# Substrate signal for layer growth and frozen random stacking

Each quoted line below is examined in the comment under it.

> "Each layer weakens the substrate signal by a factor $q$."

**Comment 1: what a layer does.** Let a flat substrate carry $N$ vertical columns. A column holds a whole number $h$ of film atoms, stacked without gaps, and each atom fills one layer of height $d$. The coverage $\theta$ is the mean of $h$ over the columns, so $\theta=1$ is the amount of one full layer.

Photoelectrons travel in straight lines at an angle $\alpha$ to the surface normal, measured inside the film, with $0\le\alpha<\pi/2$. In film material their intensity obeys $dI/ds=-I/\lambda$ along the path $s$, and in empty space nothing is lost. The path through one occupied layer has length $d/\cos\alpha$. Integration gives the layer factor

$$q=\exp\!\left(-\frac{d}{\lambda\cos\alpha}\right),\qquad 0<q<1 .$$

One more premise is needed: a ray crosses each layer inside a single column, so that the layer costs either the full factor $q$ or nothing. At $\alpha=0$ this follows from the vertical path. At $\alpha>0$ it is an assumption, since a slanted ray can cut the side wall of a column.

> "$I_0$ is the signal of the clean substrate."

**Comment 2: why the substrate's own depth profile drops out.** Let $s_j$ be the intensity that substrate layer $j$ delivers to the interface. Assume that it is uniform across the surface and unchanged by the film. Let $K$ be the number of occupied film layers that a ray meets. The rays from every $j$ enter the film at uniformly distributed points, so they share one average factor $\langle q^K\rangle$. Hence

$$\frac{I}{I_0}=\frac{\sum_j s_j\,\langle q^K\rangle}{\sum_j s_j}=\langle q^K\rangle .$$

The growth mode enters through the distribution of $K$.

> "On average a ray crosses $\theta$ layers."

**Comment 3: the mean of $K$ is fixed by the deposit.** Let $P_h$ be the fraction of columns with height $h$, and let $\Theta_k=\sum_{h\ge k}P_h$ be the filled fraction of layer $k$. A ray meets layer $k$ in a uniformly distributed column and finds it occupied with probability $\Theta_k$. Therefore

$$\langle K\rangle=\sum_{k\ge1}\Theta_k=\sum_{k\ge1}\sum_{h\ge k}P_h=\sum_{h\ge0}hP_h=\theta .$$

The third step counts each $P_h$ once for every $k$ from 1 to $h$. Films of equal coverage share the mean of $K$ but can differ in its spread.

> "Layer growth gives straight segments."

**Comment 4: where the straightness comes from.** In ideal layer growth a layer starts after the one below it is complete. Write $\theta=n+f$ with whole $n$ and $0\le f<1$. Then $n$ layers are full and the next is filled to the fraction $f$. A ray meets $n$ layers with probability $1-f$ and $n+1$ layers with probability $f$:

$$\left(\frac{I}{I_0}\right)_{\rm layer}=(1-f)q^n+fq^{n+1}=q^n\,[1-f(1-q)] .$$

This is linear in $f$, with slope $-(1-q)q^n$. Each segment is less steep than the preceding one by the factor $q$. At $f=0$ the value is $q^n$, so the break points lie on the exponential $q^\theta$. Between them the signal follows the chord, which lies above this convex curve.

> "A signal above the segments means that the film is rough."

**Comment 5: the segments are a lower bound.** The quoted line needs a proof that no arrangement of the same deposit gives a weaker signal. For every whole number $m$, positive or negative,

$$q^m\ge 1-m(1-q).$$

For $m\ge0$ this is Bernoulli's inequality for $[1-(1-q)]^m$. For $m=-k<0$ the same inequality gives

$$q^{-k}=\left(1+\frac{1-q}{q}\right)^{k}\ge1+\frac{k(1-q)}{q}>1+k(1-q).$$

Equality holds for $m=0$ and $m=1$ and for no other $m$. Now set $m=K-n$, multiply by $q^n$ and average with $\langle K\rangle=n+f$:

$$\langle q^K\rangle\ \ge\ q^n\,[1-f(1-q)] .$$

The right side is the layer-growth signal. Equality requires that $K$ takes no values other than $n$ and $n+1$. An excess over the segments at known $\theta$ thus proves a wider spread of $K$. It does not tell what produced the spread.

> "Without interlayer transport the signal is exponential."

**Comment 6: the arrival argument.** Frozen random stacking means the following. Atoms arrive independently, each hits any of the $N$ columns with probability $1/N$, and each stays on top of the column it hits. Take normal emission, $\alpha=0$, so that a ray stays in one column and $K=h$. After $M$ atoms the signal ratio is

$$S_M=\frac1N\sum_{i=1}^{N}q^{h_i}.$$

If the next atom hits column $i$, the term $q^{h_i}$ becomes $q^{h_i+1}$, and $S$ changes by $-(1-q)q^{h_i}/N$. Averaging over the $N$ equally likely columns gives

$$\langle S_{M+1}\rangle=\langle S_M\rangle\left(1-\frac{1-q}{N}\right).$$

With $S_0=1$ it follows that

$$\langle S_M\rangle=\left(1-\frac{1-q}{N}\right)^{M}.$$

Let $N\to\infty$ with $M/N\to\theta$. Since $M\ln[1-(1-q)/N]\to-\theta(1-q)$,

$$\left(\frac{I}{I_0}\right)_{\rm random}=e^{-\theta(1-q)} .$$

The factor $1-q$ is the fraction of a column's remaining signal that one more atom removes.

> "The measured film follows this average."

**Comment 7: from an average over films to one film.** The last formula is a mean over many random depositions, whereas one sample is one deposition. Put $p=1-q$. For two different columns, an arriving atom hits one of the pair with probability $2/N$, so

$$\langle q^{h_1+h_2}\rangle=\left(1-\frac{2p}{N}\right)^{M}.$$

The product of the separate means is

$$\langle q^{h_1}\rangle\langle q^{h_2}\rangle=\left(1-\frac{2p}{N}+\frac{p^2}{N^2}\right)^{M}.$$

For $N\ge2$ both bases are non-negative and the second is larger, so the covariance of two columns is not positive. A quantity between 0 and 1 has a variance of at most $1/4$. Hence the variance of $S_M$ is at most $1/(4N)$, and the signal of one film converges to the average as $N$ grows.

> "The heights are Poisson distributed."

**Comment 8: the distribution can be read off.** At $\alpha=0$ the signal is $\sum_hP_hq^h$, a power series in $q$. Expanding the random result gives

$$e^{-\theta(1-q)}=e^{-\theta}\sum_{h\ge0}\frac{\theta^h}{h!}\,q^h .$$

Power series that agree on an interval of $q$ have equal coefficients, so $P_h=e^{-\theta}\theta^h/h!$. The bare fraction of the substrate is $P_0=e^{-\theta}$. It is positive at every coverage, whereas ideal layer growth leaves nothing bare from $\theta=1$ on.

> "For other emission angles, insert $\cos\alpha$."

**Comment 9: this is safe for layers but not for random columns.** Comment 4 made no use of $K=h$, so under the premise of Comment 1 the segments hold at every $\alpha$ with the corresponding $q$. The random exponential did use $K=h$. A slanted ray can change columns on its way up.

Consider the opposite limit, in which every layer is crossed in a different column. For $N\to\infty$ the heights of different columns are independent, and

$$\langle q^K\rangle=\prod_{k\ge1}\,[1-(1-q)\Theta_k] .$$

Compare this with the single-column average at the same $q$. There the factor of layer $k$ is $g_k(h)=q$ for $h\ge k$ and $1$ otherwise. All $g_k$ are non-increasing functions of one variable $h$. Chebyshev's association inequality, applied repeatedly, gives $\langle\prod_kg_k\rangle\ge\prod_k\langle g_k\rangle$. The product is therefore not above $e^{-\theta(1-q)}$, and by Comment 5 it is not below the layer segments. Normal emission avoids the question, and the remaining comments use $\alpha=0$.

> "A straight line in the logarithmic plot gives $\lambda$."

**Comment 10: which length the slope gives.** Write $\varepsilon=\ln(1/q)=d/\lambda$. The break points of layer growth fall as $e^{-\varepsilon\theta}$, and the random signal falls as $e^{-(1-q)\theta}$. Both are straight in a plot of $\ln(I/I_0)$ against $\theta$. If the random slope is read as $d/\lambda_{\rm app}$, then

$$\lambda_{\rm app}=\frac{d}{1-q}>\lambda ,$$

because $e^{-\varepsilon}>1-\varepsilon$ gives $1-q<\varepsilon$. Conversely, if $\lambda$ is known and the signal is used to find the coverage from $q^{\theta_{\rm app}}=I/I_0$, then

$$\theta_{\rm app}=\theta\,\frac{1-q}{\varepsilon}<\theta .$$

A test of the growth mode by the signal level thus needs $\theta$ from a separate measurement of the deposit.

The shape in the first layer is a second criterion. With $x=\theta(1-q)$ and $\theta\le1$, the random signal exceeds the layer signal by $e^{-x}-1+x$, which starts as $x^2/2$. The two curves share their initial slope and separate in second order.

> "A slow decay shows that the film has formed islands."

**Comment 11: the imitation, made explicit.** Suppose the film is read as flat-topped islands of thickness $Hd$, with $H$ treated as continuous, on an otherwise bare substrate. Conservation of the deposit sets the covered fraction to $\theta/H$, which requires $H\ge\theta$. The signal of such a film is

$$B(H)=1-\frac{\theta}{H}\left(1-q^H\right)=1-\theta\varepsilon\int_0^1e^{-\varepsilon Hs}\,ds .$$

The integral falls as $H$ grows, so $B$ rises continuously. At $H=\theta$ it equals $q^\theta$, which is below $e^{-\theta(1-q)}$ by Comment 10. For $H\to\infty$ it tends to 1, which is above. So for every $\theta>0$ there is one height $H>\theta$ with

$$B(H)=e^{-\theta(1-q)} .$$

At this $q$ the entire random curve can be reproduced by islands whose height varies suitably with coverage.

> "Islands mean that the film does not wet."

**Comment 12: no energy has entered.** Thermodynamic dewetting means that atoms gather into islands and expose substrate because this lowers the free energy. In frozen random stacking the atoms do not move after arrival, so no free energy can select their arrangement. The derivation used arrival statistics and attenuation. Surface energies, interface energy and misfit strain appear nowhere, and the result is the same whichever sign the wetting balance has. A signal above the segments is therefore no proof of dewetting.

A second value of $q$, obtained at $\alpha=0$ from electrons with another $\lambda$, adds information. Random stacking requires $-\ln(I/I_0)/(1-q)=\theta$ for every $q$. By the uniqueness in Comment 8, another height distribution cannot meet this on a whole interval of $q$.

> "Example: Ag photoemission under Ni deposited at low temperature."

**Comment 13: numbers for a model of this pair.** The model has a substrate in the role of Ag and a film in the role of Ni. Its assumed parameters are a layer height $d=$ 0.2 nm and an attenuation length $\lambda=$ 0.5 nm. The results belong to this model. Emission is along the normal, and the layer factor is $q=$ 0.670.

*Is the stacking frozen?* The film is grown at 50 K and 0.01 layers per second up to $\theta=$ 4. Let the lowest barrier for any hop be an assumed 0.3 eV, and let the total attempt rate of an atom be an assumed 1 × 10¹³ per second. With $t$ the deposition time, the expected number of hops per atom is at most

$$\nu\,t\,e^{-E/(k_{\rm B}T)} ,$$

which is 2.3 × 10⁻¹⁵. One hop takes an atom from one column and adds it to another. The two changes of $S$ have opposite signs, and each is at most $(1-q)/N$ in size, so the net change is bounded by the same amount. For $\theta N$ atoms the expected shift of $I/I_0$ is at most 3.0 × 10⁻¹⁵. The frozen premise holds in the model.

*The two signals:*

| Coverage $\theta$ | $I/I_0$, layer growth | $I/I_0$, random stacking |
|---|---|---|
| 1/2 | 0.835 | 0.848 |
| 1 | 0.670 | 0.719 |
| 2 | 0.449 | 0.517 |
| 3 | 0.301 | 0.372 |
| 4 | 0.202 | 0.267 |

*Three readings of the last random value.* Read as a closed film, it gives an apparent coverage of 3.30 layers instead of 4. The slope of the logarithmic plot gives an apparent attenuation length of 0.607 nm instead of 0.5 nm. Read as flat-topped islands, it gives a height of 4.59 layers and a bare substrate fraction of 0.129. The bare fraction of the random film is $e^{-\theta}=$ 0.0183, so the island reading overstates the exposed substrate by a factor of 7.0. In this model the signal suggests islands on a partly exposed substrate, although no atom has moved to lower the free energy.

Layer growth and frozen random stacking are compared here through $I/I_0$ as a function of $\theta$, at normal emission with $d=$ 0.2 nm and $\lambda=$ 0.5 nm. The two curves leave the clean-substrate value with the same slope, then the random signal stays above the layer signal. Layer growth shows a kink at each completed layer, while the random curve is smooth.

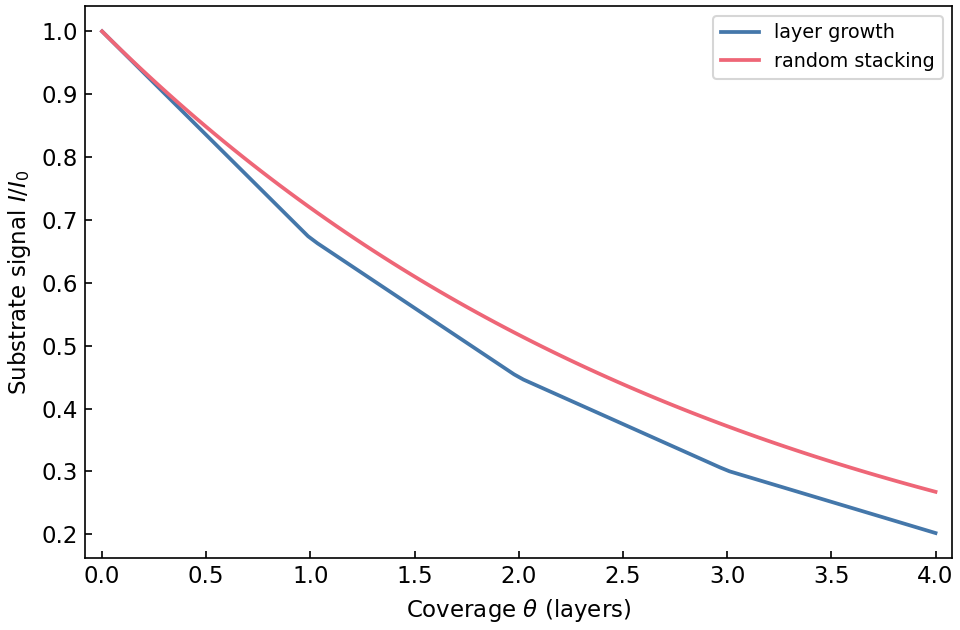

